Dear colleague,

For a closed-shell determinant the three-centre bond index, averaged over the two senses in which the three atoms can be traversed, is twice the third joint cumulant of their electron populations. I derive this for you below, together with the rule for the sign and the largest value that a three-centre two-electron bond can give when no centre has a negative population, and then evaluate the index for a model of $\mathrm{Li}_3^+$.

\paragraph{Premises and definitions.}
Take $m$ real, linearly independent basis functions $\chi_a$. Their overlap matrix $S$ is symmetric and positive definite. Each function is assigned to one centre, and I write $a\in A$ for the $m_A$ functions of centre $A$. The state $\Psi$ is a single normalised Slater determinant in which $n$ real orthonormal orbitals are each occupied by two electrons of opposite spin. The orbital coefficients form the columns of an $m\times n$ matrix $V$. Orthonormality, the spin-summed density matrix $P$ and the abbreviation $D$ are expressed by
\begin{equation}
V^{\mathsf T}SV=1,\qquad P=2VV^{\mathsf T},\qquad D=PS .
\label{eq:premises}
\end{equation}
It follows that
\begin{equation}
D^2=4\bigl[V(V^{\mathsf T}SV)V^{\mathsf T}S\bigr]=2D .
\label{eq:idem}
\end{equation}

Let $E_A$ be the diagonal matrix with ones at the positions $a\in A$ and zeros elsewhere, so that $E_AE_B=\delta_{AB}E_A$ and $\sum_AE_A=1$. The Mulliken population and the two-centre index are
\begin{equation}
Q_A=\operatorname{tr}(E_AD),\qquad W_{AB}=\operatorname{tr}(E_ADE_BD).
\label{eq:QW}
\end{equation}
You should read $Q_A$ as a number of electrons and not as a net charge: by \eqref{eq:premises}, $\sum_AQ_A=\operatorname{tr}D=2n$. The three-centre index is
\begin{equation}
I_{ABC}=\sum_{a\in A}\sum_{b\in B}\sum_{c\in C}(PS)_{ab}(PS)_{bc}(PS)_{ca}
=\operatorname{tr}(E_ADE_BDE_CD),
\label{eq:def}
\end{equation}
with no further normalising factor. The centres $A$, $B$, $C$ are distinct unless a label is repeated or summed over.

The trace is unchanged by cyclic permutations, so the six orderings of three centres give at most two values, $I_{ABC}$ and $I_{ACB}$. These can differ, because $D$ need not be symmetric. They agree if the basis is orthonormal, for then $D=P$ is symmetric and transposition reverses the order in the trace. They also agree, for any overlap, if the system has just three centres. To see this, sum \eqref{eq:def} over the last label and use \eqref{eq:idem}:
\begin{equation}
\sum_{F}I_{ABF}=2W_{AB}=\sum_{F}I_{BAF}.
\label{eq:sumrule}
\end{equation}
The terms $F=A$ and $F=B$ are the same on both sides by cyclic symmetry. With three centres the remaining terms give $I_{ABC}=I_{BAC}=I_{ACB}$.

\paragraph{Populations as operators.}
To speak of fluctuations we need an operator whose mean is $Q_A$. In the space spanned by the basis, define the one-electron operator $\pi_A$ by $\pi_A\chi_a=\chi_a$ for $a\in A$ and $\pi_A\chi_a=0$ otherwise. It acts on a column of coefficients as $E_A$ does. Summing over the electrons gives
\begin{equation}
\hat N_A=\sum_{i=1}^{2n}\pi_A(i).
\label{eq:N}
\end{equation}
These operators commute with one another because the $E_A$ do. A determinant built from basis functions is an eigenfunction of $\hat N_A$, and the eigenvalue is the number of its spin orbitals that belong to $A$.

Introduce one real variable $t_A$ for each centre and the generating function
\begin{equation}
G(t)=\Bigl\langle\Psi\Bigm|\exp\Bigl(\sum_At_A\hat N_A\Bigr)\Bigm|\Psi\Bigr\rangle
=\sum_{\{N\}}w(\{N\})\exp\Bigl(\sum_At_AN_A\Bigr).
\label{eq:G}
\end{equation}
The second form follows on expanding the ket in those eigenfunctions. The sum runs over the integer distributions $\{N\}$ of the electrons among the centres, and the weights $w$ add up to $G(0)=1$. If functions on different centres are orthogonal, the matrices $SE_A$ are symmetric, the $\hat N_A$ are Hermitian, and the weights are probabilities. For general overlap a weight can be negative, and the cumulants below are those of this signed distribution.

The joint cumulants are the derivatives of $\ln G$ at $t=0$. In particular, with $\delta\hat N_A=\hat N_A-\langle\hat N_A\rangle$,
\begin{equation}
\kappa_{ABC}=\left.\frac{\partial^3\ln G}{\partial t_A\,\partial t_B\,\partial t_C}\right|_{t=0}
=\langle\delta\hat N_A\,\delta\hat N_B\,\delta\hat N_C\rangle .
\label{eq:kappa}
\end{equation}
For the second equality, replace each $\hat N_A$ in \eqref{eq:G} by $\delta\hat N_A$. This changes $\ln G$ by a term linear in $t$, which leaves the third derivatives alone. The new function equals one at $t=0$ and its first derivatives vanish there, so its third derivatives equal those of its logarithm.

\paragraph{The index as a cumulant.}
The exponential in \eqref{eq:G} is a product of identical one-electron operators, one for each electron. It therefore turns $\Psi$ into another determinant, with coefficients $(1+X)V$, where
\begin{equation}
1+X=\exp\Bigl(\sum_At_AE_A\Bigr),\qquad X=\sum_Ax_AE_A,\qquad x_A=e^{t_A}-1 .
\label{eq:X}
\end{equation}
The overlap of two Slater determinants is the determinant of the overlaps of their spin orbitals. Opposite spins are orthogonal, so this determinant splits into two equal factors:
\begin{equation}
G=\bigl[\det\bigl(1+V^{\mathsf T}SXV\bigr)\bigr]^2
=\bigl[\det\bigl(1+\tfrac12XD\bigr)\bigr]^2 .
\label{eq:det}
\end{equation}
The last step uses Sylvester's identity $\det(1+YZ)=\det(1+ZY)$ with $Y=V^{\mathsf T}S$ and $Z=XV$.

For small $t$ we may use $\ln\det=\operatorname{tr}\ln$ and expand the logarithm:
\begin{equation}
\ln G=\operatorname{tr}(XD)-\tfrac14\operatorname{tr}\bigl[(XD)^2\bigr]
+\tfrac1{12}\operatorname{tr}\bigl[(XD)^3\bigr]-\cdots .
\label{eq:series}
\end{equation}
Each $x_A$ depends on its own $t_A$, vanishes at $t_A=0$ and has unit slope there. A mixed derivative with respect to distinct centres is thus the coefficient of the product of the corresponding $x$'s. The linear term gives $\langle\hat N_A\rangle=Q_A$, as required. In the quadratic term $x_Ax_B$ occurs twice, which gives
\begin{equation}
\langle\delta\hat N_A\,\delta\hat N_B\rangle=-\tfrac12W_{AB}.
\label{eq:cov}
\end{equation}
The product $x_Ax_Bx_C$ has degree three and so comes from the cubic term. There it occurs six times, three orderings giving $I_{ABC}$ and three giving $I_{ACB}$. Hence $\kappa_{ABC}=\tfrac3{12}(I_{ABC}+I_{ACB})$, or
\begin{equation}
\boxed{\;\tfrac12\,(I_{ABC}+I_{ACB})=2\kappa_{ABC}
=2\langle\delta\hat N_A\,\delta\hat N_B\,\delta\hat N_C\rangle\;}
\label{eq:main}
\end{equation}
This holds for every state that satisfies \eqref{eq:premises}. Whenever the two senses agree, in particular in an orthonormal basis or in a system of three centres, it reads $I_{ABC}=2\kappa_{ABC}$.

\paragraph{The two-electron bond and its maximum.}
Let one orbital with coefficient column $v$ be doubly occupied. Then $D=2vv^{\mathsf T}S$, and its elements factorise as $D_{ab}=2v_a(Sv)_b$. In the product of three such elements you can regroup the factors by index:
\begin{equation}
D_{ab}D_{bc}D_{ca}=\bigl[2v_a(Sv)_a\bigr]\bigl[2v_b(Sv)_b\bigr]\bigl[2v_c(Sv)_c\bigr]
=D_{aa}D_{bb}D_{cc}.
\end{equation}
The three sums in \eqref{eq:def} now separate, and for either sense
\begin{equation}
I_{ABC}=Q_AQ_BQ_C .
\label{eq:product}
\end{equation}
The index vanishes if one of the three populations does, as it does for an orbital confined to two centres.

The generating function shows what is being counted. With $q_A=Q_A/2$, the first form of \eqref{eq:det} becomes
\begin{equation}
G=\Bigl(\sum_Aq_Ae^{t_A}\Bigr)^2 .
\label{eq:trinomial}
\end{equation}
The two electrons are thus distributed independently, each with weight $q_A$ on centre $A$. Differentiating $\ln G$ three times gives $\kappa_{ABC}=4q_Aq_Bq_C$, in agreement with \eqref{eq:main} and \eqref{eq:product}. Two electrons cannot occupy three centres at once, so $\langle\hat N_A\hat N_B\hat N_C\rangle=0$. A positive index therefore describes the deviations from the mean populations and does not require a simultaneous occupation of all three atoms.

Suppose now that no centre has a negative population. Then $Q_A+Q_B+Q_C\le2$, and the inequality of the arithmetic and geometric means gives
\begin{equation}
0\le I_{ABC}\le\Bigl(\frac{Q_A+Q_B+Q_C}{3}\Bigr)^3\le\frac8{27}.
\label{eq:max}
\end{equation}
The value $8/27$ requires equality in both upper bounds, that is, $Q_A=Q_B=Q_C=2/3$.

The premise on the populations is satisfied when functions on different centres are orthogonal, because $Q_A$ is then $2(E_Av)^{\mathsf T}S(E_Av)\ge0$. For general overlap you have to check it. As a counterexample take one function on each of three centres, with $S_{12}=S_{23}=2/3$, $S_{13}=0$ and $v\propto(-1,2,-1)^{\mathsf T}$. Here $S$ is positive definite and $Sv\propto(1,2,1)^{\mathsf T}$. The populations are $(-1,4,-1)$, and the index is $4$.

Further doubly occupied orbitals leave \eqref{eq:product} intact if each is built from the functions of one centre and is orthogonal to all functions of the other centres. Such a core orbital adds to one diagonal block of $D$, whereas \eqref{eq:def} contains the off-diagonal blocks. The $Q$'s in \eqref{eq:product} are then the populations of the bonding orbital.

\paragraph{The same bound for any number of electrons.}
Let the basis be orthonormal and let each of $A$, $B$, $C$ carry a single function, labelled $a$, $b$, $c$. The rest of the system and the number $n$ are arbitrary. By \eqref{eq:idem} the symmetric matrix $P$ has the eigenvalues $0$ and $2$. Its $3\times3$ block $M$ on the three centres therefore has eigenvalues $\mu_1,\mu_2,\mu_3$ between $0$ and $2$, since each is a value of the quadratic form of $P$ on a unit vector. Call their mean $\bar\mu$. Evaluating $\operatorname{tr}[(M-\bar\mu)^2]$ once from the eigenvalues and once from the elements gives
\begin{equation}
\sum_{i=1}^3(\mu_i-\bar\mu)^2
=2\bigl(P_{ab}^2+P_{bc}^2+P_{ca}^2\bigr)+\sum_{i=1}^3(M_{ii}-\bar\mu)^2 .
\label{eq:spread}
\end{equation}
The left side is a convex function on the cube $0\le\mu_i\le2$, so it takes its maximum at a corner. At the corners it is $0$ or $8/3$. The last sum is not negative, and hence $P_{ab}^2+P_{bc}^2+P_{ca}^2\le4/3$. The inequality of the means, applied to these three squares, gives
\begin{equation}
I_{ABC}^2\le\Bigl(\frac{4}{9}\Bigr)^3,\qquad |I_{ABC}|\le\frac8{27}.
\label{eq:general}
\end{equation}
The premise of one function per centre is needed. If $D$ is the direct sum of the matrices of two independent bonds on the same three centres, the traces add, and the index can reach $16/27$.

\paragraph{The hole map and the sign rule.}
Return to general overlap. Complete the occupied orbitals to an orthonormal set of $m$ orbitals, and collect the empty ones in $\tilde V$. The square matrix $U=(V,\tilde V)$ satisfies $U^{\mathsf T}SU=1$, and hence $UU^{\mathsf T}S=1$. The determinant in which the empty orbitals are filled and the filled ones emptied therefore has
\begin{equation}
\tilde P=2\tilde V\tilde V^{\mathsf T}=2S^{-1}-P,\qquad \tilde D=2-D .
\label{eq:hole}
\end{equation}
In an orthonormal basis this is the map $P\to2-P$, where $2$ stands for twice the unit matrix. For distinct centres $E_AE_B=0$, so $E_A\tilde DE_B=-E_ADE_B$. The two-centre index contains two such blocks and the three-centre index contains three. Consequently
\begin{equation}
\tilde Q_A=2m_A-Q_A,\qquad \tilde W_{AB}=W_{AB},\qquad \tilde I_{ABC}=-I_{ABC}.
\label{eq:sign}
\end{equation}
The two-centre indices cannot distinguish a state from its hole image, but a non-zero three-centre index does.

Now take three centres with one function each and four electrons. One orbital is empty, so the hole image is a two-electron bond with populations $2-Q_A$, $2-Q_B$, $2-Q_C$. Equations \eqref{eq:product} and \eqref{eq:sign} give
\begin{equation}
I_{ABC}=-(2-Q_A)(2-Q_B)(2-Q_C).
\label{eq:four}
\end{equation}
This establishes the sign rule for three functions on three centres whose populations lie between $0$ and $2$. With two electrons the index lies between $0$ and $8/27$, and with four electrons it lies between $-8/27$ and $0$.

The H\"uckel model of allyl shows both signs. It has $S=1$, a common diagonal energy $\alpha$, and a coupling $\beta<0$ between neighbours in the chain $A$--$B$--$C$. Its orbitals, with the energies $\alpha+\sqrt2\beta$, $\alpha$ and $\alpha-\sqrt2\beta$, are
\begin{equation}
v_1=\tfrac12(1,\sqrt2,1)^{\mathsf T},\qquad
v_2=\tfrac1{\sqrt2}(1,0,-1)^{\mathsf T},\qquad
v_3=\tfrac12(1,-\sqrt2,1)^{\mathsf T}.
\end{equation}
The cation fills $v_1$, and the anion fills $v_1$ and $v_2$. Their density matrices are
\begin{equation}
P^{+}=\frac12\begin{pmatrix}1&\sqrt2&1\\ \sqrt2&2&\sqrt2\\ 1&\sqrt2&1\end{pmatrix},\qquad
P^{-}=\frac12\begin{pmatrix}3&\sqrt2&-1\\ \sqrt2&2&\sqrt2\\ -1&\sqrt2&3\end{pmatrix},
\end{equation}
and multiplying the three off-diagonal elements gives
\begin{equation}
I^{+}_{ABC}=+\tfrac14,\qquad I^{-}_{ABC}=-\tfrac14 .
\label{eq:allyl}
\end{equation}
The hole image of the cation fills $v_2$ and $v_3$, so one more step is needed to reach the ground state of the anion. The matrix $J=\operatorname{diag}(1,-1,1)$ exchanges $v_1$ with $v_3$ and leaves $v_2$ unchanged, so that $P^-=2-JP^+J$. Conjugation with $J$ reverses both $P_{ab}$ and $P_{bc}$ and so preserves the index. The change of sign in \eqref{eq:allyl} is that of the hole map.

\paragraph{Numerical illustration: a model of $\mathrm{Li}_3^+$.}
Place three lithium nuclei on an isosceles triangle with apex $B$ and apex angle $\theta$. The legs $AB$ and $BC$ have an assumed length $R=3.0$~\AA, and the base is $2R\sin(\theta/2)$. The model omits the $1s$ cores and keeps the two valence electrons. Each centre carries one normalised Slater $2s$ function $(\zeta^5/3\pi)^{1/2}\,r\,e^{-\zeta r}$, with an assumed exponent $\zeta=1.2$~\AA$^{-1}$. The numbers below are properties of this model.

For two centres a distance $d$ apart, put $p=\zeta d$ and use the spheroidal coordinates $\xi=(r_1+r_2)/d$ and $\nu=(r_1-r_2)/d$. Then $r_1r_2=d^2(\xi^2-\nu^2)/4$, and the volume element, integrated over the azimuth, is $\pi d^3(\xi^2-\nu^2)\,d\xi\,d\nu/4$. The overlap is
\begin{equation}
s(p)=\frac{2}{3}\Bigl(\frac{p}{2}\Bigr)^5\int_1^\infty\!d\xi\int_{-1}^1\!d\nu\,(\xi^2-\nu^2)^2e^{-p\xi}
=e^{-p}\Bigl[1+p+\frac{p^2}{9}\Bigl(4+p+\frac{p^2}{5}\Bigr)\Bigr].
\label{eq:overlap}
\end{equation}
It decreases with distance, since $ds/dp=-e^{-p}\,p(1+p)(1+p^2/5)/9$. Along a leg $p=3.60$ and the overlap is $s_1=0.527$. I call the overlap along the base $s_2$.

Assume a one-electron Hamiltonian with $H_{aa}=\alpha$ and $H_{ab}=K\alpha S_{ab}$ for $a\ne b$, where $\alpha<0$ and $K>1$. Then $H=\alpha[(1-K)+KS]$. A unit eigenvector $u$ of $S$ with eigenvalue $\sigma$ solves $Hu=\varepsilon Su$ with
\begin{equation}
\varepsilon=\alpha\Bigl(K-\frac{K-1}{\sigma}\Bigr).
\label{eq:energy}
\end{equation}
This energy falls as $\sigma$ rises, so the occupied orbital belongs to the largest $\sigma$, whatever the values of $\alpha$ and $K$ in the stated ranges. Normalisation gives $v=u/\sqrt\sigma$, and hence $D=2uu^{\mathsf T}$.

The antisymmetric vector $(1,0,-1)^{\mathsf T}$ has $\sigma=1-s_2$. In the symmetric pair $(1,0,1)^{\mathsf T}/\sqrt2$ and $(0,1,0)^{\mathsf T}$, the matrix $S-1$ has the diagonal elements $s_2$ and $0$ and the off-diagonal element $\sqrt2s_1$. The largest eigenvalue of $S$ is therefore $\sigma=1+\tfrac12\bigl(s_2+\sqrt{s_2^2+8s_1^2}\bigr)$, and its eigenvector has the weight $(1-\eta)/2$ on the apex, where $\eta=s_2/\sqrt{s_2^2+8s_1^2}$. With \eqref{eq:product} we obtain
\begin{equation}
Q_B=1-\eta,\qquad Q_A=Q_C=\frac{1+\eta}2,\qquad I_{ABC}=\frac{(1-\eta)(1+\eta)^2}4 .
\label{eq:li}
\end{equation}
The equilateral triangle has $s_2=s_1$ and $\eta=1/3$, so it attains the maximum $8/27$ for any $R$ and $\zeta$. Opening the angle lowers $s_2$ and with it $\eta$. Since $dI_{ABC}/d\eta=(1+\eta)(1-3\eta)/4$ is positive for $0\le\eta<1/3$, the index then falls, while staying above the allyl value $1/4$ that belongs to $\eta=0$. The assumed parameters give:

\begin{center}
\begin{tabular}{cccccc}
\hline
$\theta$ (degrees) & $s_2$ & $\eta$ & $Q_B$ & $Q_A=Q_C$ & $I_{ABC}$\\
\hline
60 & 0.527 & 0.333 & 0.667 & 0.667 & 0.2963\\
90 & 0.290 & 0.191 & 0.809 & 0.596 & 0.2869\\
120 & 0.167 & 0.111 & 0.889 & 0.556 & 0.2744\\
180 & 0.099 & 0.066 & 0.934 & 0.533 & 0.2654\\
\hline
\end{tabular}
\end{center}

Straightening the triangle into a chain lowers the index by 10 per cent.

How much does this fall depend on the assumed exponent? The figure shows the index \eqref{eq:li} against the apex angle at fixed $R=3.0$~\AA, for the value $\zeta R=3.6$ of the table and for a more diffuse and a more compact function, with $\zeta R=2.7$ and $4.5$. You can see that all three curves touch the bound $8/27$ at the equilateral triangle, and that the more compact the function, the further the index falls as the angle opens, though it stays above the allyl value $1/4$.

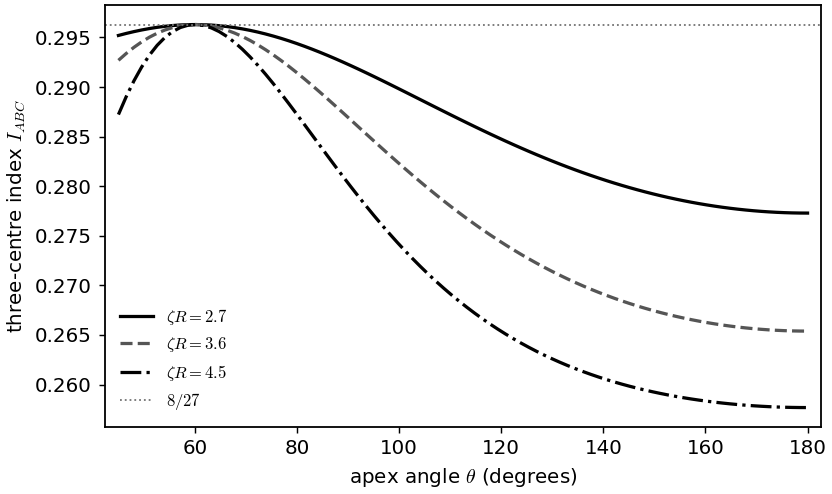

You can recover the first row by counting. At $q_A=q_B=q_C=1/3$, equation \eqref{eq:trinomial} gives the weight $1/9$ to each of the three distributions of type $(2,0,0)$ and the weight $2/9$ to each of the three of type $(1,1,0)$. The deviations from the mean populations are $(4/3,-2/3,-2/3)$ and $(1/3,1/3,-2/3)$, with the products $16/27$ and $-2/27$. Thus
\begin{equation}
\kappa_{ABC}=\frac13\cdot\frac{16}{27}-\frac23\cdot\frac2{27}=\frac4{27},
\end{equation}
and the equilateral $\mathrm{Li}_3^+$ model has $I_{ABC}=2\kappa_{ABC}=8/27=0.2963$.